Dear colleague,

The problems below take you from corner-sharing octahedra to the 15 simple tilt systems of a perovskite ABO₃, and then to the phase sequence of a model CaTiO₃ crystal. I start from the cubic group Pm-3m, where -3 stands for 3 with a bar. B sits at the lattice points j = (j₁,j₂,j₃), O midway between neighbouring B, and A at the cube centres. Coordinates refer to the cubic axes e₁, e₂, e₃, in units of the cubic edge. The octahedra are regular and rigid, with B–O distance d.

Problem 1. Find the small rotations that keep the corners joined and repeat after two cells along each axis.

Solution. Let octahedron j turn by the small axial vector Ω(j). The oxygen between j and j+eᵢ moves by dΩ(j) × eᵢ as a vertex of one octahedron, and by −dΩ(j+eᵢ) × eᵢ as a vertex of the other. These agree if the two components of Ω perpendicular to eᵢ change sign between the neighbours. The parallel component is free, and with period two it has a constant and an alternating part:

Ω₁(j) = (−1)^(j₂+j₃) [q₁ + (−1)^j₁ r₁], and cyclically.  (1)

The in-phase tilts q₁, q₂, q₃ have the wave vectors (0,½,½), (½,0,½), (½,½,0) in reciprocal lattice units, the three M points. The antiphase tilts r₁, r₂, r₃ share the R point (½,½,½). In Glazer's symbol each axis carries + for an in-phase tilt, − for an antiphase tilt or 0 for none, and a repeated letter means equal magnitudes.

Problem 2. How does Pm-3m act on the order parameter (q; r)?

Solution. An operation is j → gj + t, with g one of the 48 signed permutation matrices and t an integer vector. Since Ω is axial, g multiplies both q and r by the matrix (det g)g. The inversion therefore does nothing, and 24 proper rotations remain. By (1), the translation multiplies

r by (−1)^(t₁+t₂+t₃), and q₁ by (−1)^(t₂+t₃), with q₂ and q₃ following cyclically.  (2)

The eight parity classes of t bring the number of distinct operations to 192. Now t = (1,1,1) reverses r alone, t = (1,1,0) and its permutations reverse two components of q alone, and a twofold rotation about a cube axis reverses two components of both. This gives you a working rule: permute the components of q and r together, choose the signs of r freely, and choose signs for q whose product is +1 for an even permutation and −1 for an odd one.

So q transforms as a vector under the rotation group 432, and r as a vector under the full cubic group m-3m. Both representations are irreducible. With B at the origin, their Miller–Love labels are M₃⁺ and R₄⁺.

Problem 3. The isotropy subgroup of (q; r) consists of all operations that leave it unchanged. Its direction is the subspace of all order parameters that this subgroup fixes. Call a direction simple if no axis carries both kinds of tilt. Count the simple directions, taking those related by a cubic operation as one.

Solution. A pure q stays pure because t = (1,1,1) survives and forbids r. The group 432 has no mirrors, so q lies on a fourfold, twofold or threefold axis, or is general: four directions.

A pure r stays pure because t = (1,1,0) and its permutations forbid q. The group m-3m offers the same three kinds of axis, two kinds of mirror plane and the general position: six directions.

In mixed patterns the free signs of r keep each vanishing component of r at zero. If q has one component, reversing the other two keeps them at zero. On the remaining axes you can add one component of r, two equal ones (tied by exchange of their axes) or two unequal ones: three directions.

Finally let q₁, q₂ and r₃ be nonzero. If q₁ = q₂, the exchange of axes 1 and 2 survives; being odd, it reverses q₃ and so forbids it. That is one more direction. If |q₁| ≠ |q₂|, each surviving operation keeps the signs of q₁ and q₂, hence also that of q₃. Axis 3 may then carry both tilts, and the direction is not simple.

With the untilted structure the count is 1 + 4 + 6 + 3 + 1 = 15.

Problem 4. Find the space group of each simple direction.

Solution. The inversion at B survives in every case. The surviving lattice consists of those t for which (2) changes nothing. A cubic mirror keeps the component of an axial vector along its normal and reverses the other two. It survives if some t repairs the result, and the part of t in the mirror plane is its glide vector.

a⁰a⁰c⁺: t₁+t₂ is even, giving the primitive cell (1,−1,0), (1,1,0), (0,0,1). The fourfold axis and the mirror normal to e₃ survive as they are. The mirrors normal to (1,−1,0) and to e₁ take t = e₁, which makes the first a b glide and leaves the second a mirror: P4/mbm.

a⁰a⁰c⁻: t₁+t₂+t₃ is even, so the third edge doubles and (1,0,1) centres the cell. The mirror normal to (1,−1,0) now takes t = e₃, a c glide: I4/mcm.

a⁻a⁻a⁻: the same translations with one threefold axis form a rhombohedral lattice. The mirror normal to (1,−1,0) takes t = (1,1,1), half the repeat along that axis: R-3c.

a⁺a⁺a⁺: the tᵢ have equal parity, giving a body-centred cube of edge 2. Odd permutations are lost, and the mirror normal to each eᵢ survives with t = eᵢ: Im-3. The same lattice and mirrors give Immm for a⁺b⁺c⁺ and, with the further mirror normal to (0,1,1), I4/mmm for a⁰b⁺b⁺.

a⁺b⁻b⁻: t₁ and t₂+t₃ are even, giving the primitive cell L₁ = (0,1,1), L₂ = (2,0,0), L₃ = (0,1,−1). Let gᵢ be the reflection normal to Lᵢ. Then g₁ reverses q and takes t = (1,1,0), an n glide by (L₂+L₃)/2. Next, g₂ reverses r and takes t = e₁, a mirror. Last, g₃ reverses both and takes t = e₂, an a glide by L₁/2. The group is Pnma.

a⁰b⁻b⁻: with q = 0, the vector (1,1,0) centres that cell and g₁ survives as a mirror: Imma. Making r₂ and r₃ unequal leaves g₂ of the three reflections, turning Imma into C2/m and Pnma into P2₁/m. Adding r₁ to Imma instead leaves the glide g₃: C2/c. A general r leaves P-1.

a⁰b⁺c⁻: the cell 2e₁, 2e₃, −2e₂ is centred by (1,0,1). The mirrors normal to these edges take t = e₁, (0,1,1), e₂: Cmcm.

a⁺a⁺c⁻: all tᵢ are even. The mirrors normal to e₃, e₁, (1,−1,0) take t = (1,1,0), e₁, e₃: P4₂/nmc.

In the table α, β, γ are free amplitudes and Z counts formula units per primitive cell. The number D of domains, the distinct images of (q; r), is the subgroup's index 48Z/P, where P is the order of its point group.

Tilts     (q; r)            Group      Z    D
a⁰a⁰a⁰    (0,0,0; 0,0,0)    Pm-3m      1    1
a⁰a⁰c⁺    (0,0,γ; 0,0,0)    P4/mbm     2    6
a⁰b⁺b⁺    (0,β,β; 0,0,0)    I4/mmm     4    12
a⁺a⁺a⁺    (α,α,α; 0,0,0)    Im-3       4    8
a⁺b⁺c⁺    (α,β,γ; 0,0,0)    Immm       4    24
a⁰a⁰c⁻    (0,0,0; 0,0,γ)    I4/mcm     2    6
a⁰b⁻b⁻    (0,0,0; 0,β,β)    Imma       2    12
a⁻a⁻a⁻    (0,0,0; α,α,α)    R-3c       2    8
a⁰b⁻c⁻    (0,0,0; 0,β,γ)    C2/m       2    24
a⁻b⁻b⁻    (0,0,0; α,β,β)    C2/c       2    24
a⁻b⁻c⁻    (0,0,0; α,β,γ)    P-1        2    48
a⁰b⁺c⁻    (0,β,0; 0,0,γ)    Cmcm       4    24
a⁺b⁻b⁻    (α,0,0; 0,β,β)    Pnma       4    24
a⁺b⁻c⁻    (α,0,0; 0,β,γ)    P2₁/m      4    48
a⁺a⁺c⁻    (α,α,0; 0,0,γ)    P4₂/nmc    8    24

Problem 5. Find the axial ratios for a finite tilt about one cube axis, and for R-3c.

Solution. Let Q(j) be the rotation matrix of octahedron j. A shared vertex makes the link from centre j to centre j+eᵢ equal to

d[Q(j) + Q(j+eᵢ)]eᵢ.  (3)

For an antiphase tilt by ω about a unit vector w, Q alternates with its transpose, and Rodrigues' formula gives Q + Qᵀ = 2[cos ω · 1 + (1 − cos ω)wwᵀ]. All links follow from this one linear map, so the framework closes. The cubic lattice of edge 2d keeps its lengths along w and shrinks by cos ω across w.

For w = e₃ and angle φ, the pseudocubic edges are aₚ = 2d cos φ and cₚ = 2d. Turning successive layers in phase gives the same links, so for both I4/mcm and P4/mbm

cₚ/aₚ = 1/cos φ.  (4)

For w = (1,1,1)/√3, the hexagonal edges (1,−1,0) and (2,2,2) have the lengths aₕ = 2√2 d cos ω and cₕ = 4√3 d. For R-3c, therefore,

cₕ/aₕ = √6/cos ω.  (5)

Problem 6. Find the edges a, b, c of Pnma, along L₁, L₂, L₃.

Solution. Turn the octahedron at the origin first by θ about L₁, then by ψ about L₂, and call the product Q. The operations of Problem 4 put g₂Qg₂ at e₁, and g₃Qg₃ at e₂ and e₃. By (3), the link along e₁ is 2d cos θ e₁, and the other two are d(Qe₂ + g₃Qe₃) and d(Qe₃ + g₃Qe₂).

Both of these have the e₁ component d e₁·QL₁, which vanishes for this order of rotations. The layers of B are thus flat and fit their mirror images, so the framework closes. The sum and difference of the two links are d(1 + g₃)QL₁ = 2d cos ψ L₁ and d(1 − g₃)QL₃ = 2d cos θ cos ψ L₃. Hence

a = 2√2 d cos ψ,  b = 4d cos θ,  c = 2√2 d cos θ cos ψ,

and, solved for the unknowns,

cos θ = c/a,  cos ψ = √2 c/b,  d = ab/(4c).  (6)

Problem 7. Take a model crystal of composition CaTiO₃, with Ti on the B site. Assume that its phases are simple tilt systems, with d free to differ between phases. The following readings are made up, so the results belong to the model. Suppose that on cooling you find:

I. A cubic cell of edge 3.92 Å.
II. A tetragonal cell with a = 5.50 Å and c = 7.82 Å, with superlattice reflections at R points and none at M points.
III. A primitive orthorhombic lattice with edges 5.45 Å, 7.65 Å and 5.35 Å.

Identify the phases and their tilt angles.

Solution. Phase I is Pm-3m, with d = 1.960 Å.

A tilt produces reflections at its own wave vector, so phase II has q = 0 and r ≠ 0. The table has one such tetragonal row, a⁰a⁰c⁻, I4/mcm. Its cell has a = √2 aₚ and c = 2cₚ, so (4) gives cos φ = √2 a/c and d = c/4. You obtain φ = 5.9° and d = 1.955 Å.

The table has one primitive orthorhombic row, so phase III is a⁺b⁻b⁻, Pnma. The long edge is b, and (6) requires c < a, so the edges are listed in the order a, b, c. They give the antiphase tilt θ = 11.0°, the in-phase tilt ψ = 8.5° and d = 1.948 Å.

Problem 8. Which of the model's two transitions can be continuous?

Solution. Near the first transition assume that q = 0 is stable, and expand the Landau free energy in a uniform r. The rule of Problem 2 allows, to fourth order,

F = κ|r|²/2 + λ|r|⁴/4 + μ(r₁²r₂² + r₂²r₃² + r₃²r₁²)/2.

Assume λ > 0 and μ > 0. The last term is then smallest with r along a cube axis. As κ turns negative, the minimum grows from zero as |r|² = −κ/λ, so Pm-3m → I4/mcm can be continuous.

At a continuous transition the order parameter must belong to the directions of both phases. In every domain of I4/mcm, r lies along a cube axis; in every domain of Pnma, along a face diagonal. These lines meet only at r = 0, and the smallest angle between them is 45°. Taking r as rotation axis times angle, you find that it must jump by at least φ/√2. If reading II holds just above the transition, this is 4.2°.

An intermediate Cmcm phase keeps r on a cube axis, which leaves the jump at its boundary with Pnma. An intermediate Imma phase has r on a face diagonal, which puts the jump at its boundary with I4/mcm. To turn a nonzero r continuously within the table, the crystal would have to pass through a monoclinic or triclinic row. In the model's sequence Pm-3m → I4/mcm → Pnma, the first step may therefore be continuous, while the second, starting from a nonzero tilt, is of first order.

The jump |Δr| from phase II, with φ held at 5.9°, is plotted against the antiphase tilt θ just below the transition. If r stayed on its cube axis, the jump would vanish at θ = φ, but with r on the nearest face diagonal it never falls below φ/√2 = 4.2°. At the tilt of reading III, θ = 11.0°, you find a jump of 8.0°.

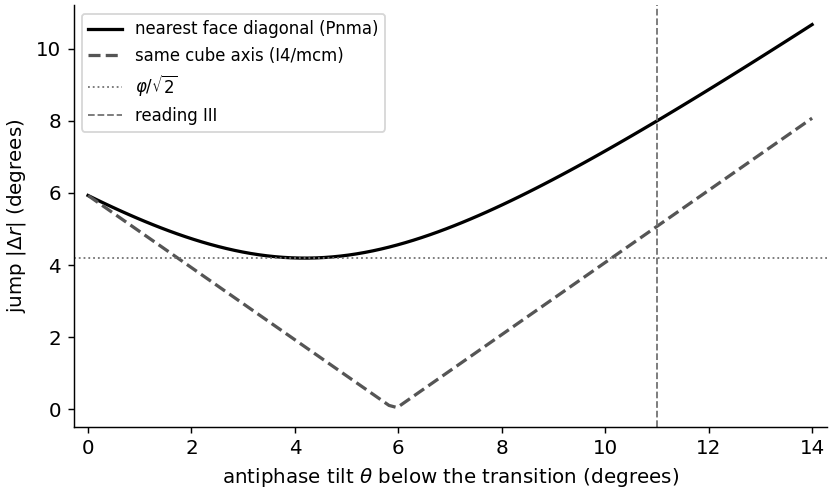

With best regards